# Reciprocity and sign rules for sensitivity to thermochemical data

An error in one standard Gibbs energy shifts the calculated equilibrium amounts of the species linked to it by reactions. These shifts obey a reciprocity rule and a sign rule. We derive both from the minimum principle and then, independently, from the law of mass action.

## Conventions and result

Take a closed system at fixed temperature $T$, pressure $P$ and element amounts $b_j$. Species $i$ has amount $n_i$ and contains $A_{ji}$ atoms of element $j$. A composition is *allowed* if $An=b$ and all $n_i\ge 0$.

The phases are one ideal gas and any number of pure solids, with chemical potentials

$$\mu_i=g_i+RT\ln\frac{n_i\,p}{n_{\rm g}}\quad\text{(gas)},\qquad \mu_i=g_i\quad\text{(solid)}.\tag{1}$$

Here $g_i$ is the standard molar Gibbs energy at $T$, $n_{\rm g}$ is the total amount of gas, and $p=P/P^\circ$ with standard pressure $P^\circ$. The chemical potential of a solid is taken as independent of pressure. The Gibbs energy is

$$G(n;g)=\sum_i n_i\mu_i=g\cdot n+M(n),\qquad M(n)=RT\sum_{\rm gas}n_i\ln\frac{n_i\,p}{n_{\rm g}}.\tag{2}$$

Write $G^*(g)$ for its minimum over the allowed compositions and $n(g)$ for the equilibrium amounts. The sensitivity matrix is $S_{ik}=\partial n_i/\partial g_k$, taken at fixed $T$, $P$, $b$ and fixed values of the other $g$.

Suppose the set of phases stays fixed under small changes of $g$. Suppose also that the minimum is *nondegenerate*: $G$ has positive curvature along every element-conserving change of the species present. Then

$$\frac{\partial G^*}{\partial g_i}=n_i,\qquad S_{ik}=S_{ki},\qquad w^{\mathsf T}Sw\le 0\ \text{ for every vector } w.\tag{3}$$

In particular $S_{ii}\le0$: raising the standard Gibbs energy of one species cannot raise its own amount.

## Route 1: comparing two minima

**Step 1. Exchange the compositions.** Take two data sets, $g$ and $g'=g+\Delta g$, with minimising compositions $n$ and $n'$. The element balances do not contain the data, so each composition is an allowed trial for the other data set. A trial cannot lie below the minimum, and $M$ does not depend on $g$. Equation (2) therefore gives

$$G^*(g')\le G(n;g')=G^*(g)+\Delta g\cdot n,$$

$$G^*(g)\le G(n';g)=G^*(g')-\Delta g\cdot n'.$$

Together these bracket the change of the minimum:

$$\Delta g\cdot n'\;\le\;G^*(g')-G^*(g)\;\le\;\Delta g\cdot n.\tag{4}$$

**Step 2. Read off the sign rule.** The outer members of (4) give

$$\sum_i\Delta g_i\,(n_i'-n_i)\le 0.\tag{5}$$

If a single $g_k$ is raised, (5) reduces to $n_k'\le n_k$. The size of the shift has played no part.

**Step 3. Find the gradient.** The allowed set is closed and bounded, and $G$ is continuous on it. Every limit point of $n'$ as $\Delta g\to0$ is therefore a minimiser for $g$. If that minimiser is unique, $n'\to n$.

Now shift $g_k$ alone and divide (4) by $\Delta g_k$. The difference quotient of $G^*$ lies between $n_k'$ and $n_k$, so

$$\frac{\partial G^*}{\partial g_k}=n_k.$$

**Step 4. Differentiate again.** Where $n(g)$ is continuously differentiable, Schwarz's theorem on mixed derivatives gives

$$S_{ik}=\frac{\partial^2G^*}{\partial g_k\,\partial g_i}=\frac{\partial^2G^*}{\partial g_i\,\partial g_k}=S_{ki}.$$

Finally put $\Delta g=\epsilon w$ in (5), divide by $\epsilon^2$ and let $\epsilon\to0$. The result is $w^{\mathsf T}Sw\le0$, which completes (3).

## Route 2: linearising the law of mass action

**Step 1. Choose reactions.** Keep the species that are present, all with $n_i>0$. Choose a complete set of independent reactions among them. Their stoichiometric coefficients, positive for products, form the columns of a matrix $N$ with $AN=0$. Every element-conserving change is then $dn=N\,d\xi$, where $\xi$ lists the reaction extents. The law of mass action reads

$$N^{\mathsf T}\mu=0.\tag{6}$$

**Step 2. Perturb the data.** Differentiating (1) gives

$$d\mu=dg+RT\,B\,dn,\qquad B_{ik}=\frac{\delta_{ik}}{n_i}-\frac1{n_{\rm g}}\quad(i,k\text{ in the gas}),$$

where $\delta_{ik}$ is the Kronecker delta. The rows and columns of $B$ that belong to solids are zero. By inspection $B$ is symmetric and $Bn=0$. Requiring (6) to hold after the change gives

$$RT\,Q\,d\xi=-N^{\mathsf T}dg,\qquad Q=N^{\mathsf T}BN.\tag{7}$$

**Step 3. Show that $Q$ can be inverted.** For a change $v=N\,d\xi$, let $v_{\rm g}$ be the sum of its gas components. Then

$$d\xi^{\mathsf T}Q\,d\xi=\sum_{\rm gas}\frac{v_i^2}{n_i}-\frac{v_{\rm g}^2}{n_{\rm g}}=\sum_{\rm gas}n_i\left(\frac{v_i}{n_i}-\frac{v_{\rm g}}{n_{\rm g}}\right)^2\ge0.\tag{8}$$

The sum vanishes precisely when $v$ leaves all gas mole fractions unchanged. Multiplied by $RT$, it is the curvature of $G$ along $v$, so nondegeneracy means that no combination of reactions has this property. The symmetric matrix $Q$ is then positive definite. By the implicit function theorem, (6) has a continuously differentiable local solution $n(g)$.

**Step 4. Solve.** Equation (7) and $dn=N\,d\xi$ give

$$S=-\frac1{RT}\,N\,Q^{-1}N^{\mathsf T}.\tag{9}$$

The inverse of a symmetric positive definite matrix is symmetric and positive definite. Hence $S=S^{\mathsf T}$, and

$$w^{\mathsf T}Sw=-\frac1{RT}\,(N^{\mathsf T}w)^{\mathsf T}Q^{-1}(N^{\mathsf T}w)\le0.$$

Equality requires $N^{\mathsf T}w=0$, a data shift that changes no standard reaction Gibbs energy. Thus $S_{ii}$ is strictly negative for any species that takes part in a reaction.

**Step 5. Recover the gradient.** Differentiate $G^*=n\cdot\mu$:

$$dG^*=\mu^{\mathsf T}N\,d\xi+n\cdot dg+RT\,n^{\mathsf T}B\,dn.$$

The first term vanishes by (6), and the last because $B$ is symmetric with $Bn=0$. This leaves $dG^*=n\cdot dg$ and completes (3).

## Example: uncertain AlCl data in AlCl₃–H₂–Al₂O₃

Consider a model chamber charged with 1 mol AlCl₃, 10 mol H₂ and 1 mol solid Al₂O₃. The conditions are 1500 K and 10 kPa, with a standard pressure of 100 kPa. The model has six species, numbered as in the table below. With four elements there are two independent reactions:

$$\mathrm{AlCl_3+H_2\rightleftharpoons AlCl+2\,HCl},$$

$$\mathrm{Al_2O_3(s)+6\,HCl\rightleftharpoons 2\,AlCl_3+3\,H_2O}.$$

Their standard Gibbs energies $\Delta_1G^\circ$ and $\Delta_2G^\circ$ are assumed to be 130 and 300 kJ/mol. The uncertainty of the AlCl entry $g_1$ is assumed to be ±10 kJ/mol. All results below belong to this model.

Measured from the charge, $\xi_1$ is the AlCl formed and $\xi_2$ is the alumina consumed. Equation (6) becomes

$$\frac{n_1n_4^2}{n_2n_3}\,\frac{p}{n_{\rm g}}=e^{-\Delta_1G^\circ/RT},\qquad \frac{n_2^2n_5^3}{n_4^6}\,\frac{n_{\rm g}}{p}=e^{-\Delta_2G^\circ/RT}.$$

The solution is nondegenerate. A change at constant mole fractions would scale the whole gas, which the hydrogen balance forbids because the solid holds no hydrogen. With the gas unchanged, the aluminium balance fixes the solid.

The entries of $Q$, indexed by reaction, are

$$Q_{11}=\frac1{n_1}+\frac1{n_2}+\frac1{n_3}+\frac4{n_4}-\frac1{n_{\rm g}},\qquad Q_{12}=-\frac2{n_2}-\frac{12}{n_4}+\frac1{n_{\rm g}},$$

$$Q_{22}=\frac4{n_2}+\frac{36}{n_4}+\frac9{n_5}-\frac1{n_{\rm g}}.$$

Equation (9) then gives

$$S_{11}=-\frac{Q_{22}}{RT\det Q},\qquad S_{61}=S_{16}=-\frac{Q_{12}}{RT\det Q}.$$

The table lists the AlCl and alumina columns of $S$. The unit mol²/kJ means moles of the responding species per kJ/mol of data shift.

| $i$ | Species | $n_i$ (mol) | $S_{i1}$ (mol²/kJ) | $S_{i6}$ (mol²/kJ) |
|---|---|---|---|---|
| 1 | AlCl | 0.188 | −0.00466 | 1.97 × 10⁻⁷ |
| 2 | AlCl₃ | 0.812 | 0.00466 | 6.53 × 10⁻¹⁰ |
| 3 | H₂ | 9.81 | 0.00466 | −1.97 × 10⁻⁷ |
| 4 | HCl | 0.376 | −0.00931 | −1.99 × 10⁻⁷ |
| 5 | H₂O | 1.11 × 10⁻⁵ | −5.90 × 10⁻⁷ | 2.96 × 10⁻⁷ |
| 6 | Al₂O₃(s) | 0.9999963 | 1.97 × 10⁻⁷ | −9.87 × 10⁻⁸ |

**Signs.** The diagonal entries $S_{11}$ and $S_{66}$ are negative, while off-diagonal entries take both signs. Raising $g_1$ lowers HCl and raises AlCl₃, and both changes push the second reaction back. To first order, each kJ/mol added to $g_1$ lowers the AlCl amount by 2.48 % and the alumina loss by 5.33 %. In relative terms the loss is thus the more sensitive quantity, although AlCl does not appear in the etching reaction.

**Reciprocity.** Solving the nonlinear equations again with shifts of ±0.5 kJ/mol gives central differences of 1.97 × 10⁻⁷ mol²/kJ for $\partial n_6/\partial g_1$ and 1.97 × 10⁻⁷ mol²/kJ for $\partial n_1/\partial g_6$. Since column 1 of $S$ equals row 1, perturbing the AlCl entry also yields the sensitivity of AlCl to every other entry.

**Finite errors.** Across the assumed uncertainty, the nonlinear solutions are:

| Shift of $g_1$ (kJ/mol) | AlCl (mol) | Alumina consumed (mol) |
|---|---|---|
| −10 | 0.240 | 6.29 × 10⁻⁶ |
| 0 | 0.188 | 3.69 × 10⁻⁶ |
| +10 | 0.146 | 2.17 × 10⁻⁶ |

By (5), $n_1$ cannot increase with $g_1$, so the two end calculations bound the AlCl amount over the whole interval. For the upward shift, $G^*$ rises by 1.66 kJ, between the limits of 1.46 and 1.88 kJ set by (4).

How well do the local sensitivities describe errors of this size? The plot shows the AlCl amount and the alumina consumed, each relative to its unshifted value, against the shift of $g_1$ at 1500 K and 10 kPa with the other entries fixed, together with the tangents given by $S_{11}$ and $S_{61}$. Both fall steadily and lie above their tangents, but the alumina loss departs further: at the upper limit of +10 kJ/mol it is 0.59 of its unshifted value against 0.47 to first order, while the AlCl ratios are 0.78 and 0.75.

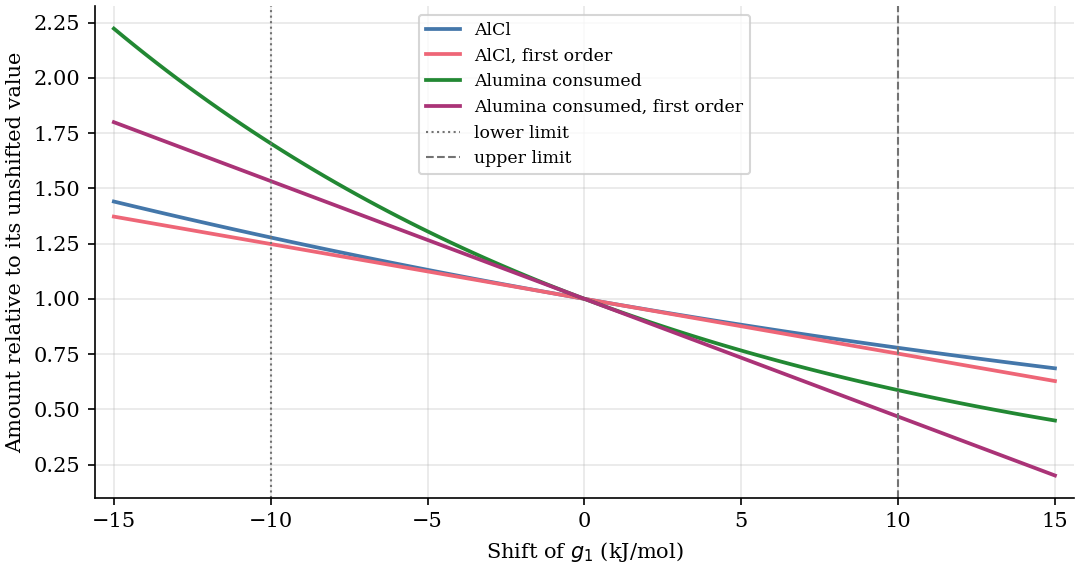

**Correlated errors.** When several entries move together, (5) constrains the sum and not its separate terms. Raise $g_1$ by a small amount $\epsilon$ and $g_2$ by $2\epsilon$. The AlCl amount changes by $(S_{11}+2S_{12})\,\epsilon$, and this coefficient is positive, 0.00466 mol²/kJ. The rule for a species' own amount therefore needs the other entries held fixed.

## What each route assumes

Both routes hold $T$, $P$ and the element amounts fixed, and treat the $g_i$ as independent parameters.

| | Route 1 | Route 2 |
|---|---|---|
| Starting point | Global minimum of $G$ | Mass action among the species present |
| Mixing model | Any continuous $M$ independent of $g$ | Symmetric $B$ with $Bn=0$, here from (1) |
| Set of phases | May change in (4) and (5) | Fixed, with positive amounts |
| Gradient of $G^*$ | Needs a unique minimiser | Needs the differentiable solution of (6) |
| Differentiability of $n(g)$ | Assumed, to obtain reciprocity | Proved from positive definite $Q$ |
| Outcome | Inequalities for shifts of any size | Local values of all $S_{ik}$ |

Two pure solids $\alpha$ and $\beta$ of the same formula show the difference between these premises. Converting one into the other changes $G$ by $g_\beta-g_\alpha$ per mole, so the one with the higher $g$ is absent. If the compound is present at $g_\alpha=g_\beta$, every split between the two forms is a minimum. The conversion leaves the gas unchanged, so $Q$ is singular by (8).

As $g_\alpha$ rises through $g_\beta$, the amount $n_\alpha$ drops to zero in a jump, and $S$ is undefined at that point. The finite rule (5) of Route 1 still holds across the jump.